\section*{Interface states that survive a hydrogen anneal when activation energies are spread}

A hydrogen anneal of a SiGe/SiO$_2$ interface leaves a fraction $f(t)$ of the electrically active interface states unpassivated after time $t$. If the passivation energies follow a Gaussian with mean $E_0$ and standard deviation $w$, this fraction is approximated by
\begin{equation}
f_{\mathrm G}(t)=\frac12\,\mathrm{erfc}\!\left[\frac{E^*-E_0}{\sqrt2\,\sigma}\right],\qquad
E^*=k_{\mathrm B}T\left[\ln(k_0pt)+\gamma\right],\qquad
\sigma^2=w^2+\frac{(\pi k_{\mathrm B}T)^2}{6},
\label{eq:result}
\end{equation}
where $\gamma\approx 0.5772$ is Euler's constant. The derivation below also bounds the error of this form.

\subsection*{Premises and conventions}

\begin{enumerate}
\item All states are active at $t=0$. Temperature $T$ and hydrogen partial pressure $p$ are constant for $t>0$.
\item Hydrogen at the interface is in equilibrium with the gas and is not depleted by the reaction. A state with activation energy $E$ is passivated independently of the others, at the first-order rate
\begin{equation}
k(E)=k_0\,p\,e^{-E/k_{\mathrm B}T}.
\label{eq:rate}
\end{equation}
The prefactor $k_0$ has the unit of inverse pressure times inverse time and is the same for all states.
\item The energies have the normalised density
\begin{equation}
g(E)=\frac{1}{\sqrt{2\pi}\,w}\,\exp\!\left[-\frac{(E-E_0)^2}{2w^2}\right],\qquad w>0,
\end{equation}
taken over the whole real axis.
\item Dissociation of passivated states is left out at first. Its effect is bounded in a separate step.
\end{enumerate}

Angle brackets denote averages over random variables, and $P$ denotes a probability.

\subsection*{Step 1: average over the energies}

Let $n(E,t)$ be the probability that a state of energy $E$ is still active. Premise 2 gives $\partial n/\partial t=-k(E)\,n$ with $n(E,0)=1$, so $n=e^{-k(E)t}$. Define
\begin{equation}
E_t=k_{\mathrm B}T\ln(k_0pt).
\end{equation}
Then $k(E)t=e^{-(E-E_t)/k_{\mathrm B}T}$, and averaging over $g$ gives
\begin{equation}
f(t)=\int_{-\infty}^{\infty} g(E)\,\exp\!\left[-e^{-(E-E_t)/k_{\mathrm B}T}\right]dE .
\label{eq:exact}
\end{equation}
No approximation has been made beyond the premises.

\subsection*{Step 2: read the survival factor as a probability}

The function $F(x)=\exp(-e^{-x})$ increases from 0 at $x\to-\infty$ to 1 at $x\to\infty$. It is therefore the cumulative distribution of a random variable $G$, with density
\begin{equation}
F'(x)=e^{-x}\exp(-e^{-x}).
\end{equation}
This is the Gumbel distribution. Its moment generating function follows from the substitution $y=e^{-x}$:
\begin{equation}
\langle e^{sG}\rangle=\int_{-\infty}^{\infty}e^{sx}F'(x)\,dx=\int_0^\infty y^{-s}e^{-y}\,dy=\Gamma(1-s),\qquad s<1.
\end{equation}
The first and second derivatives of $\ln\Gamma(1-s)$ at $s=0$ are the mean and the variance. With the digamma function $\psi$,
\begin{equation}
\langle G\rangle=-\psi(1)=\gamma,\qquad
\langle (G-\gamma)^2\rangle=\psi'(1)=\frac{\pi^2}{6}.
\label{eq:moments}
\end{equation}

Take $G$ independent of $E$. The survival factor in \eqref{eq:exact} is the probability that $G\le(E-E_t)/k_{\mathrm B}T$ at given $E$. Hence
\begin{equation}
f(t)=P\left(E\ge E_t+k_{\mathrm B}T\,G\right).
\end{equation}
A state survives if its energy lies above a random threshold. By \eqref{eq:moments} the mean threshold is $E_t+\gamma k_{\mathrm B}T=E^*$, and its variance is $(\pi k_{\mathrm B}T)^2/6$. This is the origin of both thermal terms in \eqref{eq:result}.

\subsection*{Step 3: replace the threshold distribution}

Separate the mean from the fluctuation by writing $Y=k_{\mathrm B}T(G-\gamma)$, so that the threshold is $E^*+Y$. Averaging over the Gaussian energy $E$ at fixed $Y$ gives
\begin{equation}
f(t)=\langle h(Y)\rangle,\qquad
h(y)=\frac12\,\mathrm{erfc}\!\left[\frac{E^*-E_0+y}{\sqrt2\,w}\right].
\label{eq:h}
\end{equation}
This is still equal to \eqref{eq:exact}. Now replace $Y$ by a Gaussian variable $N$ that is independent of $E$ and has the same mean, zero, and the same variance, $(\pi k_{\mathrm B}T)^2/6$. The average $\langle h(N)\rangle$ is the probability that $E-N\ge E^*$. A difference of independent Gaussian variables is Gaussian, here with mean $E_0$ and variance $w^2+(\pi k_{\mathrm B}T)^2/6=\sigma^2$. Therefore
\begin{equation}
\langle h(N)\rangle=\frac12\,\mathrm{erfc}\!\left[\frac{E^*-E_0}{\sqrt2\,\sigma}\right]=f_{\mathrm G}(t),
\end{equation}
which is \eqref{eq:result}.

\subsection*{Step 4: bound the error of the replacement}

Expand $h$ about $y=0$ to second order with a third-order remainder. The terms of order 0, 1 and 2 have equal averages for $Y$ and $N$ and cancel in the difference. The remainders leave
\begin{equation}
|f-f_{\mathrm G}|\le\frac{\max|h'''|}{6}\left(\langle|Y|^3\rangle+\langle|N|^3\rangle\right).
\label{eq:remainder}
\end{equation}
With $u=(E^*-E_0+y)/w$, three differentiations of \eqref{eq:h} give
\begin{equation}
h'''(y)=\frac{(1-u^2)\,e^{-u^2/2}}{\sqrt{2\pi}\,w^3}.
\end{equation}
For $u^2\le1$ the magnitude of $(1-u^2)e^{-u^2/2}$ is at most 1. For $u^2>1$ its largest magnitude occurs at $u^2=3$ and equals $2e^{-3/2}<1$. So $\max|h'''|\le1/(\sqrt{2\pi}\,w^3)$. The Gaussian third absolute moment is $2\sqrt{2/\pi}$ times the cube of the standard deviation. Inserting these results in \eqref{eq:remainder} gives
\begin{equation}
|f-f_{\mathrm G}|\le C\left(\frac{k_{\mathrm B}T}{w}\right)^3,\qquad
C=\frac{1}{6\sqrt{2\pi}}\left[\langle|G-\gamma|^3\rangle+2\sqrt{\frac2\pi}\left(\frac{\pi^2}{6}\right)^{3/2}\right]\approx 0.497.
\label{eq:bound}
\end{equation}
The replacement is thus justified when $w$ is large enough compared with $k_{\mathrm B}T$ for the right-hand side to be small. The bound is absolute. To guarantee a small relative error, it must also be small compared with $f_{\mathrm G}$.

\subsection*{Step 5: bound the effect of dissociation}

Let every passivated state dissociate at the rate $k_{\mathrm d}$. The active probability, now called $n_{\mathrm d}$, obeys
\begin{equation}
\frac{\partial n_{\mathrm d}}{\partial t}=-k\,n_{\mathrm d}+k_{\mathrm d}(1-n_{\mathrm d}),\qquad
n_{\mathrm d}=\frac{k_{\mathrm d}+k\,e^{-(k+k_{\mathrm d})t}}{k+k_{\mathrm d}} .
\end{equation}
The solution lies between 0 and 1. Subtracting the equation for $n$ and integrating from $n_{\mathrm d}-n=0$ at $t=0$ yields
\begin{equation}
n_{\mathrm d}-n=k_{\mathrm d}\int_0^t e^{-k(t-t')}\left[1-n_{\mathrm d}(t')\right]dt',
\qquad 0\le n_{\mathrm d}-n\le k_{\mathrm d}t .
\label{eq:diss}
\end{equation}
The inequality holds at every $E$ and therefore for the average over $g$. Dissociation raises the surviving fraction by at most $k_{\mathrm d}t$, so it can be neglected when $k_{\mathrm d}t\ll f_{\mathrm G}$.

\subsection*{Step 6: anneal time for a chosen fraction}

Let $z$ be defined by $\frac12\mathrm{erfc}(z/\sqrt2)=f_{\mathrm G}$. Equation \eqref{eq:result} then reads $E^*=E_0+z\sigma$, and solving for time gives
\begin{equation}
t=t_{1/2}\,e^{z\sigma/k_{\mathrm B}T},\qquad
t_{1/2}=\frac{e^{E_0/k_{\mathrm B}T-\gamma}}{k_0p}.
\label{eq:time}
\end{equation}
Here $t_{1/2}$ is the time at which $f_{\mathrm G}=1/2$, since $z=0$ there. Each further step of $\sigma$ in the threshold energy multiplies the anneal time by $e^{\sigma/k_{\mathrm B}T}$.

\subsection*{Numerical illustration: a model SiGe/SiO$_2$ interface in forming gas}

The gas contains $10\,\%$ H$_2$ in N$_2$ at a total pressure of $100$ kPa, so $p=10$ kPa. The anneal lasts $1800$ s at $673$ K. The model interface has these assumed parameters:
\begin{itemize}
\item mean passivation energy $E_0=1.6$ eV and width $w=0.2$ eV;
\item passivation prefactor $k_0=10^{6}$ Pa$^{-1}$\,s$^{-1}$;
\item initial density of active states $N_0=2 \times 10^{12}$ cm$^{-2}$;
\item dissociation rate $k_{\mathrm d}=\nu_{\mathrm d}e^{-E_{\mathrm d}/k_{\mathrm B}T}$ with $\nu_{\mathrm d}=10^{13}$ s$^{-1}$ and $E_{\mathrm d}=2.8$ eV.
\end{itemize}
The results below belong to this model. The Gaussian places a fraction $6.22 \times 10^{-16}$ of its weight at $E<0$.

The thermal energy is $k_{\mathrm B}T=0.0580$ eV. The mean threshold is $E^*=1.804$ eV, and the combined width is $\sigma=0.213$ eV. Equation \eqref{eq:result} gives
\begin{equation}
f_{\mathrm G}=\frac12\,\mathrm{erfc}\!\left[\frac{1.804-1.6}{\sqrt2\times 0.2134}\right]=0.1701.
\end{equation}
Numerical integration of \eqref{eq:exact} gives $f=0.1697$. The difference respects the bound \eqref{eq:bound}, which is $0.0121$. Dissociation adds at most $k_{\mathrm d}t=1.94 \times 10^{-5}$. The surviving density is $N_0f_{\mathrm G}=3.40 \times 10^{11}$ cm$^{-2}$.

If all states had the energy $E_0$, the surviving fraction would be $e^{-k(E_0)t}=7.00 \times 10^{-9}$. In this model the survivors therefore come from the spread of energies.

Step 3, the replacement of the threshold distribution by a Gaussian, is illustrated by plotting the integral $f$ of \eqref{eq:exact} and the approximation $f_{\mathrm G}$ against anneal time for $w=0.2$ eV and $w=0.05$ eV, with $T=673$ K, $p=10$ kPa, $E_0=1.6$ eV and $k_0$ held fixed. For the wider distribution the two curves nearly coincide, and the decay extends over several decades of time. For the narrower one the decay is steeper and the two curves visibly separate.

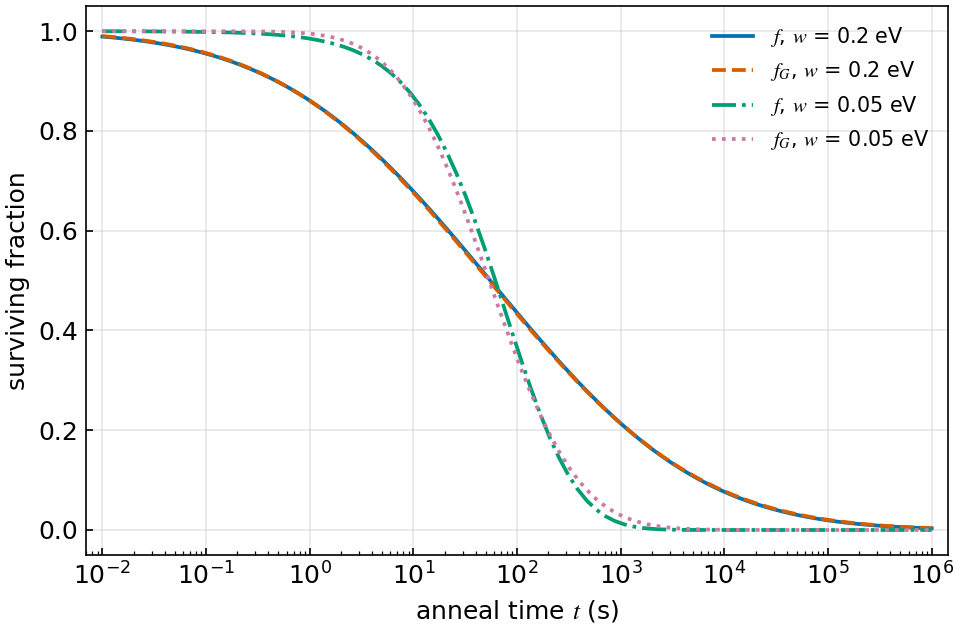

By \eqref{eq:time}, half of the states are passivated after $t_{1/2}=53.8$ s. Reducing the surviving fraction to $5\,\%$ takes $2.29 \times 10^{4}$ s. At that time the integral \eqref{eq:exact} gives $4.86\,\%$, and the dissociation bound is $k_{\mathrm d}t=2.46 \times 10^{-4}$.